# High-field drift velocity of oxygen vacancies

**Result.** A vacancy of charge $q$ makes hops of length $a$ along a field $F$, over symmetric barriers of zero-field height $E_m$. To first order of the barriers in $F$, its drift velocity is

$$v = 2a\nu\,\exp\!\left(-\frac{E_m}{kT}\right)\sinh\!\left(\frac{qaF}{2kT}\right).$$

It is linear in $F$ for $qaF\ll 2kT$ and exponential in $F$ for $qaF\gg 2kT$.

## 1. Premises and conventions

- **Sites.** The vacancy sits on equivalent sites $x_n=na$ of a line parallel to the field. It hops to nearest sites.
- **Charge.** $q>0$ is the vacancy charge relative to the perfect lattice. For the 2+ state $q=2e$, with $e$ the elementary charge. The oxygen ion that fills the vacancy carries $-q$ as a rigid charge.
- **Field.** $F$ is the uniform field that acts on the moving ion. $F>0$ points along $+x$. The vacancies do not alter it.
- **Dilution.** Vacancies are independent, and the target site of each hop holds an oxygen ion.
- **Landscape.** At $F=0$ the energy along a hop has equal minima at both ends and one maximum, of height $E_m$, at the midpoint. It is mirror-symmetric about the midpoint.
- **Rates.** Classical transition-state theory in one coordinate holds: thermal equilibrium in the initial well, no recrossing of the saddle, a harmonic well, and barriers much larger than $kT$. Successive hops are uncorrelated.
- **Frequency.** $\nu$ is the attempt frequency **per direction**. The total zero-field hop rate, left plus right, is therefore $2\nu\exp(-E_m/kT)$.

$k$ without a subscript is Boltzmann's constant. $k_+$ and $k_-$ are hop rates along $+x$ and $-x$.

## 2. Rate over one barrier

Let the moving ion have effective mass $m$, displacement $y$ from its minimum, momentum $p$ and angular frequency $\omega$ in the well. Let the saddle lie $B$ above the minimum. The rate is the equilibrium flux through the saddle in one direction, divided by the phase-space weight of the well:

$$k_{\rm hop}=\frac{\exp(-B/kT)\displaystyle\int_0^\infty \frac{p}{m}\,\exp\!\left(-\frac{p^2}{2mkT}\right)dp}{\displaystyle\int_{-\infty}^{\infty}\exp\!\left(-\frac{p^2}{2mkT}\right)dp\int_{-\infty}^{\infty}\exp\!\left(-\frac{m\omega^2y^2}{2kT}\right)dy}.$$

The three integrals are

- numerator: $kT$,
- momentum: $\sqrt{2\pi mkT}$,
- position: $\sqrt{2\pi kT/(m\omega^2)}$.

The product in the denominator is $2\pi kT/\omega$. Hence

$$k_{\rm hop}=\nu\,\exp\!\left(-\frac{B}{kT}\right),\qquad \nu=\frac{\omega}{2\pi}.$$

Each direction has its own neighbouring ion that can jump into the vacancy. This is why $\nu$ counts attempts per direction.

## 3. Work of the field on the way to the saddle

For a vacancy hop from $na$ to $(n+1)a$, the ion at $(n+1)a$ moves to $na$. After a fraction $s$ of the path its displacement is $-sa$. The field has then done the work

$$W(s)=(-q)F(-sa)=qFsa .$$

The energy along the path becomes

$$U(s)=U_0(s)-qaFs,$$

where $U_0$ is the zero-field landscape. This is the energy of a charge $+q$ displaced by $+sa$. The vacancy may thus be treated as a positive carrier.

The field also shifts the minimum and the saddle. At an extremum $U_0'(s)=0$, so a shift of order $F$ changes the energy there by order $F^2$. To first order in $F$ the extremal energies are therefore those at the unshifted points $s=0$ and $s=\tfrac12$:

$$B_+=U(\tfrac12)-U(0)=E_m-\frac{qaF}{2}.$$

The hop along $-x$ goes against the field. The same step with $F\to-F$ gives

$$B_-=E_m+\frac{qaF}{2}.$$

The factor $\tfrac12$ comes from the position of the saddle: half of the energy $qaF$ is gained before it and half after it.

With $\nu$ kept at its zero-field value,

$$k_\pm=\nu\,\exp\!\left(-\frac{E_m}{kT}\right)\exp(\pm\xi),\qquad \xi=\frac{qaF}{2kT}.$$

Check: $k_+/k_-=\exp(2\xi)=\exp(qaF/kT)$. This is the detailed-balance ratio for two sites whose energies differ by $qaF$.

## 4. From rates to drift velocity

Let $P_n(t)$ be the probability of finding the vacancy at site $n$. Gain and loss give

$$\frac{dP_n}{dt}=k_+P_{n-1}+k_-P_{n+1}-(k_++k_-)P_n .$$

Multiply by $n$ and sum over all $n$, for a distribution with finite first and second moments. Relabelling the index gives

$$\sum_n nP_{n-1}=\langle n\rangle+1,\qquad \sum_n nP_{n+1}=\langle n\rangle-1 .$$

The terms in $\langle n\rangle$ cancel:

$$\frac{d\langle n\rangle}{dt}=k_+-k_- .$$

The drift velocity is $v=a\,d\langle n\rangle/dt$. Insert the rates:

$$v=a\nu\,\exp\!\left(-\frac{E_m}{kT}\right)\left[\exp(\xi)-\exp(-\xi)\right].$$

Since $\exp(\xi)-\exp(-\xi)=2\sinh\xi$,

$$\boxed{v=2a\nu\,\exp\!\left(-\frac{E_m}{kT}\right)\sinh\!\left(\frac{qaF}{2kT}\right)}$$

$v$ is odd in $F$ and positive for $F>0$. A 2+ vacancy drifts along the field, towards the negative electrode.

### Spread of the vacancies

Multiply the master equation by $n^2$ instead. The shifted sums are $\langle n^2\rangle\pm2\langle n\rangle+1$, so

$$\frac{d\langle n^2\rangle}{dt}=2\langle n\rangle(k_+-k_-)+k_++k_- .$$

Subtract $d\langle n\rangle^2/dt=2\langle n\rangle(k_+-k_-)$. The variance of $n$ grows at the rate $k_++k_-$. With the convention that the variance of position grows as $2Dt$,

$$D=\frac{a^2}{2}(k_++k_-)=a^2\nu\,\exp\!\left(-\frac{E_m}{kT}\right)\cosh\xi .$$

The ratio of drift to diffusion is

$$\frac{v}{D}=\frac{2}{a}\tanh\xi .$$

For $\xi\to0$ it becomes $v/D=qF/kT$, the Einstein relation. At finite $\xi>0$, $\tanh\xi<\xi$, and $v/D$ lies below $qF/kT$.

## 5. The two limits

The field scale is set by $\xi=1$:

$$F_0=\frac{2kT}{qa},\qquad \xi=\frac{F}{F_0}.$$

**Low field.** The series $\sinh\xi=\xi+\xi^3/6+\dots$ gives

$$v\simeq\mu F,\qquad \mu=\frac{qa^2\nu}{kT}\exp\!\left(-\frac{E_m}{kT}\right).$$

The leading relative correction is $\xi^2/6$. All terms of the series are positive for $\xi>0$, so the linear law underestimates $v$, by the factor $\xi/\sinh\xi$.

**High field.** Dropping the backward hops leaves

$$v_{\exp}=a\nu\,\exp\!\left(-\frac{E_m-qaF/2}{kT}\right).$$

Its relative excess over the full result is

$$\frac{v_{\exp}}{v}-1=\frac{\exp(\xi)}{2\sinh\xi}-1=\frac{1}{\exp(2\xi)-1}.$$

To keep this excess below a tolerance $\varepsilon$, solve for $\xi$:

$$F>\frac{F_0}{2}\ln\!\left(1+\frac1\varepsilon\right).$$

**Apparent activation energy.** Put $\beta=1/kT$ and $w=qaF/2$. At fixed $F$, $a$, $\nu$ and $E_m$,

$$E_{\rm app}=-\frac{\partial\ln v}{\partial\beta}=E_m-w\coth(\beta w).$$

- For $\beta w\to0$: $w\coth(\beta w)\to kT$, so $E_{\rm app}\to E_m-kT$. The term $kT$ stems from the factor $1/T$ in $\mu$.
- For $\beta w\gg1$: $E_{\rm app}\to E_m-qaF/2$, the forward barrier.

## 6. Beyond first order in the barrier

Section 3 dropped terms of order $F^2$ in the barrier. Their form follows from symmetry, and a model landscape gives their size.

**Symmetry.** Continue $U_0(s)$ periodically with period 1. A forward hop and its reverse share one saddle. Their two wells have equal shape and differ in energy by $qaF$. Therefore $B_-=B_++qaF$, and both hops have the same attempt frequency $\nu_F$. Define

$$E^*(F)=B_+(F)+\frac{qaF}{2}.$$

Then $B_\pm=E^*\mp qaF/2$ and

$$v=2a\nu_F\,\exp\!\left(-\frac{E^*(F)}{kT}\right)\sinh\!\left(\frac{qaF}{2kT}\right).$$

Mirror symmetry gives $B_+(-F)=B_-(F)$. Hence

$$E^*(-F)=B_-(F)-\frac{qaF}{2}=B_+(F)+\frac{qaF}{2}=E^*(F).$$

$E^*$ is even in $F$. The sinh factor stays as it is, and the higher orders enter through the common prefactor.

**Cosine landscape.** Take

$$U(s)=\frac{E_m}{2}\left[1-\cos(2\pi s)\right]-qaFs,\qquad \theta=2\pi s,\qquad f=\frac{qaF}{\pi E_m}.$$

Then

$$\frac{dU}{d\theta}=\frac{E_m}{2}(\sin\theta-f).$$

For $0\le f<1$ the minimum is at $\theta_1=\arcsin f$ and the saddle at $\theta_2=\pi-\arcsin f$. Integrate between them:

$$B_+=\int_{\theta_1}^{\theta_2}\frac{E_m}{2}(\sin\theta-f)\,d\theta
=E_m\left[\sqrt{1-f^2}+f\arcsin f\right]-\frac{\pi E_mf}{2}.$$

The last term equals $qaF/2$. So

$$E^*=E_m\left[\sqrt{1-f^2}+f\arcsin f\right]=E_m\left(1+\frac{f^2}{2}+\dots\right).$$

The curvature at the minimum is proportional to $\cos\theta_1=\sqrt{1-f^2}$, and the frequency to its square root:

$$\nu_F=\nu(1-f^2)^{1/4}.$$

The velocity of Section 4 is thus multiplied by

$$r=(1-f^2)^{1/4}\exp\!\left(-\frac{E^*-E_m}{kT}\right).$$

The derivative of the bracket in $E^*$ with respect to $f$ is $\arcsin f>0$, so $E^*>E_m$ for $0<f<1$. Both factors of $r$ are then below 1: in this landscape the shift of the extrema slows the drift.

The exponent of $r$ is $-E_mf^2/(2kT)$ to leading order. The first-order barrier therefore requires $E_mf^2\ll2kT$, besides $f\ll1$.

## 7. Numerical illustration: 2+ vacancy in a model HfO₂-type gate oxide

Conditions: $T=$ 400 K, $F=$ 5 × 10⁶ V/cm, $q=2e$.

Assumed model parameters:

- hop length $a=$ 0.25 nm,
- barrier $E_m=$ 0.7 eV,
- attempt frequency per direction $\nu=$ 10¹³ s⁻¹.

The results below are those of the model, not measured properties of HfO₂.

**Energies.**

- $kT=$ 0.0345 eV.
- Barrier change $qaF/2=$ 0.125 eV.
- $\xi=$ 3.63, and $F_0=$ 1.38 × 10⁶ V/cm. The applied field exceeds $F_0$.
- Forward barrier $E_m-qaF/2=$ 0.575 eV, which is 16.7 $kT$. The premise of a barrier much larger than $kT$ is met.

**Rates.**

- $k_+=$ 5.69 × 10⁵ s⁻¹.
- $k_-=$ 403 s⁻¹.

**Drift velocity.**

$$v=2a\nu\,\exp\!\left(-\frac{E_m}{kT}\right)\sinh\xi$$

gives $v=$ **1.42 × 10⁵ nm/s**, or 0.0142 cm/s.

**Comparison with the limits.**

| Expression | Velocity (nm/s) | Ratio to full result |
|---|---|---|
| full sinh law | 1.42 × 10⁵ | 1 |
| linear law $\mu F$ | 2.75 × 10⁴ | 0.193 |
| exponential law | 1.42 × 10⁵ | 1.0007 |

The relative excess of the exponential law is 7.09 × 10⁻⁴. The working point lies in the exponential regime. The linear law is too small by a factor of 5.18.

The field $F$ is varied at $T=$ 400 K, with $q=2e$, $a=$ 0.25 nm, $E_m=$ 0.7 eV and $\nu=$ 10¹³ s⁻¹ held fixed, and the drift velocity is plotted for the full law and its two limits. The full curve follows the linear law well below $F_0$ and the exponential law well above it. Around $F_0$ it passes from one to the other, above the linear law and below the exponential one.

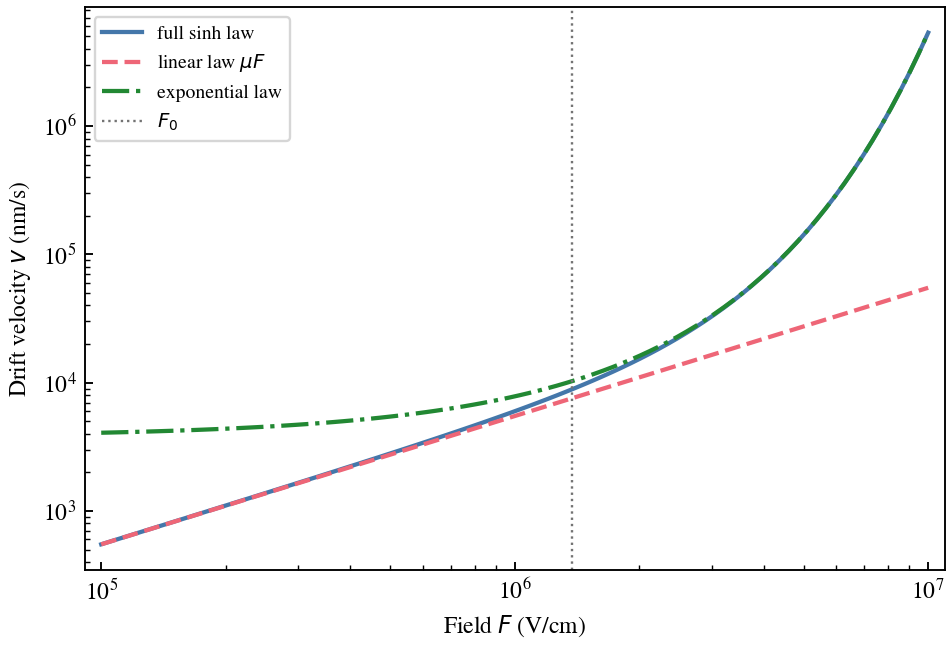

**Time scale.** The mean displacement reaches 5 nm, an assumed layer thickness, after $t=$ 3.52 × 10⁻⁵ s.

**Sensitivity.** $v$ scales as $\exp(-E_m/kT)$. A barrier higher by 0.1 eV divides $v$ by 18.2.

**Shift of the extrema.** For the cosine landscape $f=$ 0.114 and $r=$ 0.874. With the field dependence of both the barrier and the attempt frequency in that landscape, the velocity is 1.24 × 10⁵ nm/s.